Tunnelling enhancement of thermionic leakage: limits and scaling

Model and dimensionless groups

Consider one spin-degenerate subband of a transistor channel, with constant effective mass m and ballistic transport along z. Its edge is the parabola U(z) = E_b − mω²z²/2, continued to all z, so that ω = √(|U″|/m). Source and drain are equilibrium reservoirs at temperature T with chemical potentials μ and μ − qV, where q is the elementary charge. The barrier top lies Δ = E_b − μ above the source chemical potential. The current I is positive for net electron flow from source to drain.

Measuring z in units of √(ħ/mω) removes m from the Schrödinger equation and leaves ħω as its energy scale. The transmission probability is given by Kemble's formula,

D(E) = 1/[1 + exp(−(E − E_b)/ε)],  ε = ħω/(2π).  (1)

The four energies ε, kT, Δ and qV form three independent ratios,

r = ε/kT,  b = Δ/kT,  v = qV/kT.

We also write x = πr = ħω/(2kT). With u = (E − E_b)/kT, the Landauer formula becomes

I = (2qkT/h)[j(r, b) − j(r, b + v)],
j(r, b) = ∫ du/[(1 + e^(−u/r))(1 + e^(u+b))],  (2)

where u runs over the real axis. As r → 0 the transmission becomes a step and j = ln(1 + e^(−b)), which tends to e^(−b) for b ≫ 1. The classical thermionic current is therefore I_cl = (2qkT/h)e^(−b)(1 − e^(−v)). We define the enhancement of the source flux as Γ = e^b j(r, b).

Boltzmann statistics

Replace the Fermi occupation by e^(−u−b) and substitute t = e^(−u/r). Euler's reflection integral over 0 < t < ∞ gives

Γ_B = r ∫ t^(r−1) dt/(1 + t) = x/sin x,  0 < x < π.  (3)

This factor is independent of b, so it multiplies the drain flux too, and I = Γ_B I_cl.

For weak curvature or high temperature,

Γ_B = 1 + x²/6 + 7x⁴/360 + …

The leading correction is ħ²|U″|/[24m(kT)²]. No linear term appears because D minus the classical step is odd about the barrier top: at first order, transmission below the top cancels reflection above it.

The current per unit energy, proportional to e^(−u)D, peaks where D = 1 − r, that is, at

u* = r ln[(1 − r)/r].

A first crossover thus lies at x = π/2, where the peak sinks below the barrier top. The current is doubled at x = 1.90.

Far below the top the integrand behaves as exp[u(1/r − 1)]. It ceases to decay at r = 1, which defines the second crossover,

kT_c = ħω/(2π).  (4)

With η = 1/r − 1 = (T − T_c)/T_c, equation (3) diverges as 1/η when T falls to T_c. The Boltzmann occupation then grows toward low energy as fast as the transmission falls.

Fermi statistics and the crossover

The Fermi occupation is bounded by one, so (2) converges at every temperature. To expand it, multiply j by e^(sb) and integrate over all real b. The result factorises into two integrals of the type (3). Inverting this two-sided Laplace transform gives

j = (1/2πi) ∫ ds e^(−sb) π²r/[sin(πs) sin(πrs)],  (5)

along an upward vertical line with 0 < Re s < min(1, 1/r). The integrand decays exponentially along such lines. For large b we shift the line to the right and collect thermal poles at s = n and tunnelling poles at s = n/r, with n = 1, 2, … For 1/2 < r < 2 the first two are s = 1 and s = 1/r, and

Γ ≈ x/sin x + [π/sin(π/r)] e^(−bη).  (6)

The omitted poles contribute to j with the faster decay exp[−2b min(1, 1/r)], up to a factor of order b where poles merge.

Thermal regime, r < 1. The pole s = 1 dominates and reproduces (3) when b ≫ 1 and bη ≫ 1. For 1/2 < r < 1 the leading correction is the second term of (6), which is negative. For r < 1/2 the pole s = 2 comes first and gives the relative correction −e^(−b)/(2 cos x).

Crossover, r ≈ 1. The two terms of (6) diverge with opposite signs. Expanding in η at fixed bη gives

Γ ≈ [(1 − e^(−bη))/η](1 + π²η²/6 + …).  (7)

The divergence is replaced by Γ ≈ b at T_c, in agreement with direct integration of (2), which yields j(1, b) = b/(e^b − 1). The crossover occupies |bη| ≲ 1, or |T − T_c| ≲ kT_c²/Δ.

Deep tunnelling, r > 1. The pole s = 1/r dominates when Δ ≫ ε and b|η| ≫ 1. With y = πkT/ε,

I ≈ (2qε/h) e^(−Δ/ε)(1 − e^(−qV/ε)) y/sin y.  (8)

This is the thermal result with kT and ε interchanged. The current tends to a finite value as T → 0, with relative thermal correction y²/6. For 1 < r < 2 the leading correction to (8) comes from the first term of (6). For r > 2 it comes from s = 2/r and multiplies the source flux by 1 − e^(−Δ/ε)/(2 cos y).

Limits of barrier height and bias

Suppose the gate voltage V_G shifts the barrier rigidly, dΔ = −q dV_G at fixed ω. In the thermal regime a decade of current then requires (kT/q) ln 10, since Γ_B is independent of Δ. In deep tunnelling it requires (ε/q) ln 10, so cooling below T_c leaves this leading-order swing unchanged.

For low barriers, shift the line in (5) to the left across the double pole at s = 0 and replace s by −s. This gives j(r, −b) = b + j(r, b). Hence j = j(r, 0) − b/2 + O(b²) near b = 0, and the linear conductance −(2q²/h)∂j/∂b equals q²/h there for every r. For −Δ ≫ max(kT, ε) it approaches 2q²/h.

For a high barrier, Δ ≫ max(kT, ε), at fixed ω and Δ, the bias enters the thermal regime through 1 − e^(−v). This factor is v(1 − v/2 + …) at small bias and saturates at large bias with correction −e^(−v). In deep tunnelling v/r replaces v. In both regimes the current across such a high barrier therefore begins to saturate at qV ≈ max(kT, ε).

Scaling with gate length

Let the parabola lie a depth H below its top at the source end of the gate, and H + qV below it at the drain end. The distances from the top to these points add up to the gate length L, so

ω = √(2/m) [√H + √(H + qV)]/L.  (9)

At fixed H and V we can write r = L_c/L, with the crossover length

L_c = ħ√(2/m) [√H + √(H + qV)]/(2πkT).  (10)

Thus r scales as 1/(LT√m). Long gates have Γ_B − 1 ≈ π²L_c²/(6L²). For short gates the exponent in (8) is Δ/ε = bL/L_c, proportional to L√m and independent of T.

Since D ≤ e^(u/r) and the occupation is at most one, energies below the source band edge E_b − H contribute at most r e^(−H/ε) to j. Their share of the source flux is bounded by p = r e^(−H/ε)/j.

A nanosheet model

Take one subband of a model silicon nanosheet with L = 12 nm, T = 300 K and V = 0.6 V. Assume m = 0.2 mₑ, with mₑ the free-electron mass, H = 0.4 eV and Δ = 0.35 eV. The numbers that follow belong to this model.

Equation (9) gives ħω = 119 meV, so x = 2.30, r = 0.731, b = 13.5 and v = 23.2. The enhancement (3) is Γ_B = 3.07, whereas 1 + x²/6 gives 1.88. The Boltzmann current spectrum peaks 18.9 meV below the barrier top.

The crossover temperature is T_c = 219 K, with a width kT_c²/Δ = 12 K, so the device lies on the thermal side. Here bη = 4.98, and the second term of (6) lowers Γ by 0.77 percent. Integrating (2) gives I = 8.05 × 10⁻¹² A, against I_cl = 2.64 × 10⁻¹² A.

With the other parameters fixed, the Boltzmann peak crosses the barrier top at L = 17.5 nm, Γ_B reaches 2 at 14.5 nm, and it diverges at L_c = 8.77 nm. The table follows the enhancement through this crossover, with (6) taken as a limit at L_c.

The full enhancement from (2) is compared in the plot with the Boltzmann factor x/sin x and its expansion 1 + x²/6 for gate lengths above L_c, at T = 300 K and with m, H, Δ and V fixed. The expansion already falls short at L = 2L_c, where the Boltzmann peak crosses the barrier top. The Boltzmann factor follows the full result closely down to about 12 nm, then rises above it on the way to its divergence at L_c = 8.77 nm.

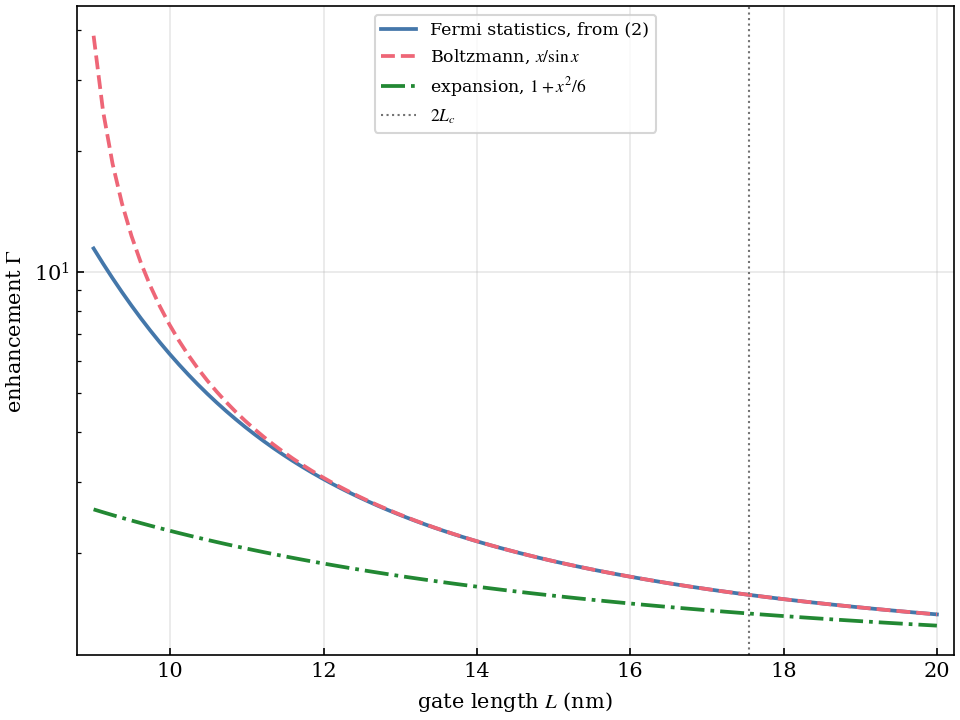

L (nm) | x | Γ_B | Γ from (2) | Γ from (6) | p
16.0 | 1.72 | 1.74 | 1.74 | 1.74 | 1.3 × 10⁻⁷
12.0 | 2.30 | 3.07 | 3.05 | 3.05 | 1.2 × 10⁻⁴
10.0 | 2.76 | 7.33 | 6.22 | 6.22 | 0.0023
8.8 | π | diverges | 13.5 | 13.5 | 0.011
8.0 | 3.45 | diverges | 26.4 | 26.4 | 0.023
6.0 | 4.59 | diverges | 266 | 266 | 0.11

Because r depends on L and m through L√m, quadrupling the mass is equivalent to doubling the gate length. At L = 12 nm it halves x and reduces Γ_B from 3.07 to 1.26.